## Turing threshold and critical wavenumber

### Premises and linearisation

Two species with concentrations $x$ and $y$ react and diffuse in an unbounded, isotropic medium without flow:

$$
\partial_t x=f(x,y)+D_x\nabla^2x,\qquad \partial_t y=g(x,y)+D_y\nabla^2y .
$$

The diffusion coefficients $D_x,D_y>0$ are constant, and there is no cross-diffusion. A uniform steady state $(x_0,y_0)$ satisfies $f=g=0$. Subscripts on $f$ and $g$ denote partial derivatives at this state, and

$$
J=\begin{pmatrix}f_x&f_y\\ g_x&g_y\end{pmatrix},\qquad \Delta=\det J=f_xg_y-f_yg_x .
$$

The state is assumed to be stable against uniform perturbations. For a real matrix with two rows and two columns this means

$$
f_x+g_y<0,\qquad \Delta>0. \tag{1}
$$

Small deviations obey the linearised equations. These have constant coefficients, so each Fourier mode evolves independently. Inserting deviations proportional to $e^{\mu t+i\mathbf k\cdot\mathbf r}$ replaces $\nabla^2$ by $-k^2$. With $q=k^2$, the growth rate $\mu$ is an eigenvalue of

$$
M(q)=\begin{pmatrix}f_x-qD_x&f_y\\ g_x&g_y-qD_y\end{pmatrix}.
$$

Its characteristic equation is

$$
\mu^2-T(q)\mu+h(q)=0,
$$

with

$$
T(q)=f_x+g_y-q(D_x+D_y),\qquad
h(q)=D_xD_yq^2-Sq+\Delta,\qquad S=D_yf_x+D_xg_y. \tag{2}
$$

By (1), $T(q)<0$ for every $q\ge0$. The two roots have sum $T$ and product $h$, which leaves three cases:

- If $h>0$, real roots have the same sign and a negative sum, so both are negative. Complex roots have real part $T/2<0$. The mode decays.
- If $h=0$, the roots are $0$ and $T$. The mode is neutral and does not oscillate.
- If $h<0$, the roots are real and of opposite sign. The mode grows without oscillating.

Diffusive instability therefore requires $h(q)<0$ for some $q>0$.

### The threshold

Completing the square in a form that keeps $\Delta$ inside the square gives

$$
h(q)=\left(\sqrt{D_xD_y}\,q-\sqrt{\Delta}\right)^2-\left(S-2\sqrt{D_xD_y\Delta}\right)q. \tag{3}
$$

Expanding the square produces the cross term $-2\sqrt{D_xD_y\Delta}\,q$, which the last term cancels, so (3) agrees with (2).

If $S<2\sqrt{D_xD_y\Delta}$, the second contribution is positive for $q>0$, and no mode grows. If $S>2\sqrt{D_xD_y\Delta}$, the choice $q=\sqrt{\Delta/(D_xD_y)}$ makes the square vanish and leaves $h<0$. If the two sides are equal, $h$ is a perfect square that vanishes at this one value of $q$. Hence the state is diffusively unstable if and only if

$$
\boxed{D_yf_x+D_xg_y>2\sqrt{D_xD_y\,\Delta}} \tag{4}
$$

and the mode that becomes neutral at the threshold has

$$
\boxed{k_c^2=\sqrt{\frac{\Delta}{D_xD_y}}} \tag{5}
$$

with $\Delta$ evaluated at the threshold. Beyond the threshold, the growing modes fill the band $q_-<k^2<q_+$ between the roots of $h$:

$$
q_\pm=\frac{S\pm\sqrt{S^2-4D_xD_y\Delta}}{2D_xD_y}. \tag{6}
$$

Condition (4) restricts the kinetics. It requires $S>0$, so $f_x$ and $g_y$ cannot both be nonpositive. By (1) they cannot both be nonnegative. One is positive and the other negative. Let $x$ be the species with $f_x>0$, called the activator. Then $g_y<0$, and $S>0$ together with $f_x<-g_y$ gives

$$
\frac{D_y}{D_x}>\frac{-g_y}{f_x}>1 .
$$

The other species must diffuse faster than the activator.

### Check on the Brusselator

In scaled variables the Brusselator has the rates

$$
f=A-(B+1)x+x^2y,\qquad g=Bx-x^2y,\qquad A,B>0.
$$

Adding $f=0$ and $g=0$ gives $x_0=A$, and then $g=0$ gives $y_0=B/A$. Differentiation at this state yields

$$
J=\begin{pmatrix}B-1&A^2\\-B&-A^2\end{pmatrix},\qquad \Delta=A^2 .
$$

With $\eta=\sqrt{D_x/D_y}$, division of (4) by $D_y$ gives $B-1-A^2\eta^2>2\eta A$. The Turing threshold and its wavenumber are therefore

$$
B_T=(1+A\eta)^2,\qquad k_c^2=\frac{A}{\sqrt{D_xD_y}} .
$$

The trace of $J$ is $B-1-A^2$. It vanishes at $B_H=1+A^2$, where the eigenvalues are $\pm iA$. This is the uniform Hopf threshold. As $B$ increases, the Turing threshold is reached first if $B_T<B_H$. Taking positive square roots gives $1+A\eta<\sqrt{1+A^2}$, or

$$
\sqrt{\frac{D_x}{D_y}}<\frac{\sqrt{1+A^2}-1}{A}.
$$

### An activator that binds to the gel

The Lengyel–Epstein model of the chlorite–iodide–malonic acid reaction takes iodide as $X$ and chlorite as $Y$. All other reactants are held constant. Three processes enter the model:

1. Iodide is supplied at the constant rate $k_1$.
2. Iodide is converted at the rate $k_2X$, with one chlorite formed per iodide consumed.
3. Four iodide and one chlorite are consumed together, at the rate $k_3XY/(w+X^2)$ per chlorite, where $w>0$ is a constant.

The starch is fixed in the gel and binds iodide reversibly. Binding is taken to be fast enough to remain at equilibrium, with bound concentration $KX$ and constant $K$. The bound form neither diffuses nor takes part in the three processes. Adding the balances of free and bound iodide cancels the binding rates. The total concentration is $(1+K)X$, so with $\sigma=1+K$

$$
\begin{aligned}
\sigma\,\partial_tX&=k_1-k_2X-\frac{4k_3XY}{w+X^2}+D_X\nabla^2X,\\
\partial_tY&=k_2X-\frac{k_3XY}{w+X^2}+D_Y\nabla^2Y .
\end{aligned}
$$

Now set $X=\sqrt w\,u$ and $Y=(k_2w/k_3)v$, and measure time in units of $1/k_2$ and length in units of $\ell=\sqrt{D_X/k_2}$. Dividing the first equation by $k_2\sqrt w$ and the second by $k_2^2w/k_3$ gives

$$
\begin{aligned}
\sigma\,\partial_tu&=a-u-\frac{4uv}{1+u^2}+\nabla^2u,\\
\partial_tv&=b\left(u-\frac{uv}{1+u^2}\right)+d\,\nabla^2v,
\end{aligned} \tag{7}
$$

where

$$
a=\frac{k_1}{k_2\sqrt w},\qquad b=\frac{k_3}{k_2\sqrt w},\qquad d=\frac{D_Y}{D_X}.
$$

Let $f$ and $g$ denote the reaction terms on the right of (7), without the factor $1/\sigma$. Dividing the first equation by $\sigma$ divides the first row of $M(q)$ by $\sigma$. The determinant becomes $h(q)/\sigma$, and the trace becomes

$$
T_\sigma(q)=\frac{f_u-q}{\sigma}+g_v-dq. \tag{8}
$$

Uniform stability now requires $f_u/\sigma+g_v<0$ and $\Delta>0$. Under these conditions $T_\sigma(q)<0$ for all $q\ge0$, and the sign of $h$ again decides the stability. Thus binding leaves (4) and (5) unchanged, while it changes the condition for uniform stability.

### Thresholds of the Lengyel–Epstein model

At a steady state $u\ne0$, because $u=0$ would give $f=a>0$. Then $g=0$ requires $v=1+u^2$, and $f=0$ becomes $a-5u=0$. With $s=a/5$, the state is $u_0=s$, $v_0=1+s^2$. Using

$$
\frac{\partial}{\partial u}\frac{u}{1+u^2}=\frac{1-u^2}{(1+u^2)^2},
$$

one finds

$$
f_u=\frac{3s^2-5}{1+s^2},\quad f_v=-\frac{4s}{1+s^2},\quad
g_u=\frac{2bs^2}{1+s^2},\quad g_v=-\frac{bs}{1+s^2}. \tag{9}
$$

The determinant is

$$
\Delta=\frac{-bs(3s^2-5)+8bs^3}{(1+s^2)^2}=\frac{5bs}{1+s^2}>0 .
$$

**Uniform oscillation.** The condition $f_u/\sigma+g_v<0$ reads

$$
b>b_H=\frac{3s^2-5}{\sigma s}. \tag{10}
$$

For $3s^2>5$, $b_H$ is positive. There the trace vanishes while the determinant is positive, so the eigenvalues are imaginary. This is the Hopf threshold, reached from above as $b$ decreases.

**Turing pattern.** In (7) the diffusion coefficients are $1$ and $d$. Multiplying (4) by $1+s^2$ gives

$$
d(3s^2-5)-bs>2\sqrt{5d(1+s^2)\,bs}.
$$

Put $z=\sqrt{bs}>0$. The condition becomes

$$
z^2+2\sqrt{5d(1+s^2)}\,z-d(3s^2-5)<0 .
$$

If $3s^2\le5$, no positive $z$ satisfies it. If $3s^2>5$, it holds for $z$ between zero and the positive root. The quantity under the square root in the quadratic formula is $5d(1+s^2)+d(3s^2-5)=8ds^2$, so the root is

$$
z_T=\sqrt d\left[\sqrt8\,s-\sqrt{5(1+s^2)}\right].
$$

Since $b=z^2/s$, the uniform state is diffusively unstable for $b<b_T$, where

$$
\boxed{b_T=\frac ds\left[\sqrt8\,s-\sqrt{5(1+s^2)}\right]^2} \tag{11}
$$

provided that (10) holds. At $b=b_T$, (5) gives $k_c^2=\sqrt{\Delta/d}=z_T\sqrt{5/[d(1+s^2)]}$, or

$$
\boxed{k_c^2=\frac{2\sqrt{10}\,s}{\sqrt{1+s^2}}-5} \tag{12}
$$

In units of $\ell^{-2}$ this depends on $a$ alone, through $s=a/5$.

**Order of the thresholds.** As $b$ decreases, the Turing threshold comes first if $b_T>b_H$. The factorisation

$$
3s^2-5=\left[\sqrt8\,s-\sqrt{5(1+s^2)}\right]\left[\sqrt8\,s+\sqrt{5(1+s^2)}\right]
$$

turns this inequality into

$$
\sigma>\sigma_{\min}=\frac1d\,\frac{\sqrt8\,s+\sqrt{5(1+s^2)}}{\sqrt8\,s-\sqrt{5(1+s^2)}}. \tag{13}
$$

Strong enough binding lowers $b_H$ below $b_T$ without moving $b_T$.

### Numerical illustration

Consider a model gel with the assumed parameters $a=12$, $d=1.2$, $\sigma=20$, $k_2=0.5\ \mathrm{s^{-1}}$ and $D_X=10^{-5}\ \mathrm{cm^2/s}$. Then $s=2.40$ and $\ell=0.0447$ mm.

Equations (10) and (11) give $b_H=0.256$ and $b_T=0.475$. The Turing threshold is therefore met first as $b$ decreases, in agreement with (13), which requires $\sigma>10.8$. Without binding, $\sigma=1$ and the Hopf threshold would be $b_H=5.12$, above $b_T$.

The threshold value of $b$ is plotted on a logarithmic scale against $a$ for $d=1.2$, with the Hopf threshold drawn for $\sigma=20$ and for $\sigma=1$. Without binding, the Hopf curve lies above the Turing curve over the whole range shown. Binding shifts it down by the factor $\sigma$, so that it crosses the Turing curve, and to the right of the crossing the Turing threshold is met first as $b$ decreases.

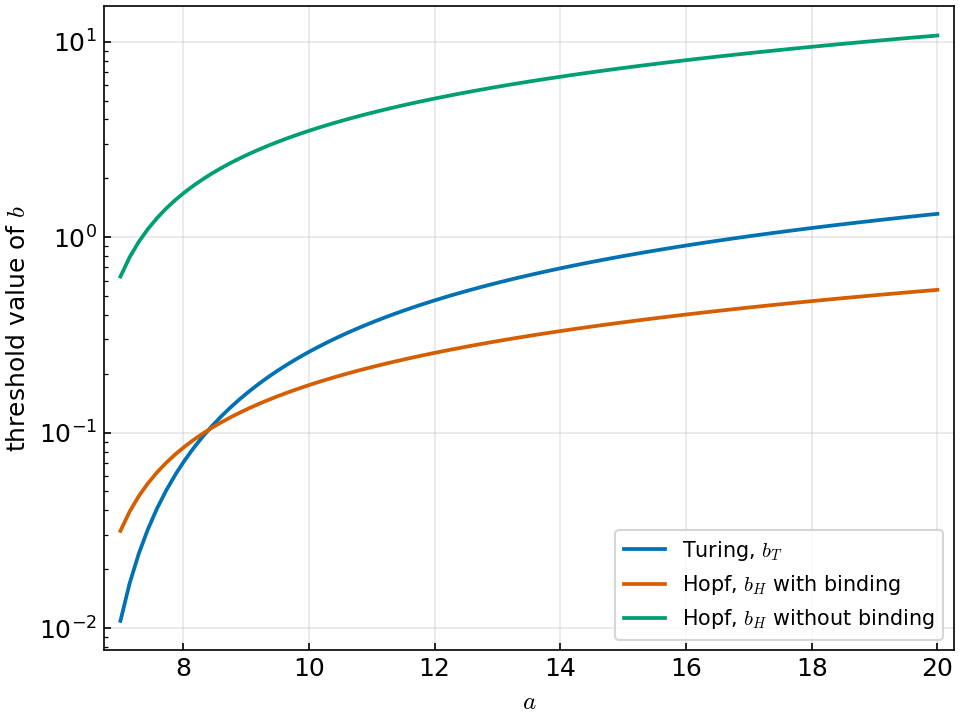

From (12), $k_c^2=0.838$ in units of $\ell^{-2}$. The critical wavelength is

$$
\Lambda_c=\frac{2\pi\ell}{k_c}=0.307\ \mathrm{mm}.
$$

For an assumed $b=0.4$, between the two thresholds, (6) gives growing modes for $0.490<k^2<1.21$ in the same units. These correspond to wavelengths from 0.256 mm to 0.402 mm. The mode with the critical wavenumber lies in this band. Its dimensionless growth rate is

$$
\mu=\frac12\left[T_\sigma(k_c^2)+\sqrt{T_\sigma(k_c^2)^2-\frac{4h(k_c^2)}{\sigma}}\right]=0.00701,
$$

so a small deviation of this wavelength grows by a factor $e$ in $1/(\mu k_2)=285$ s, while uniform deviations decay.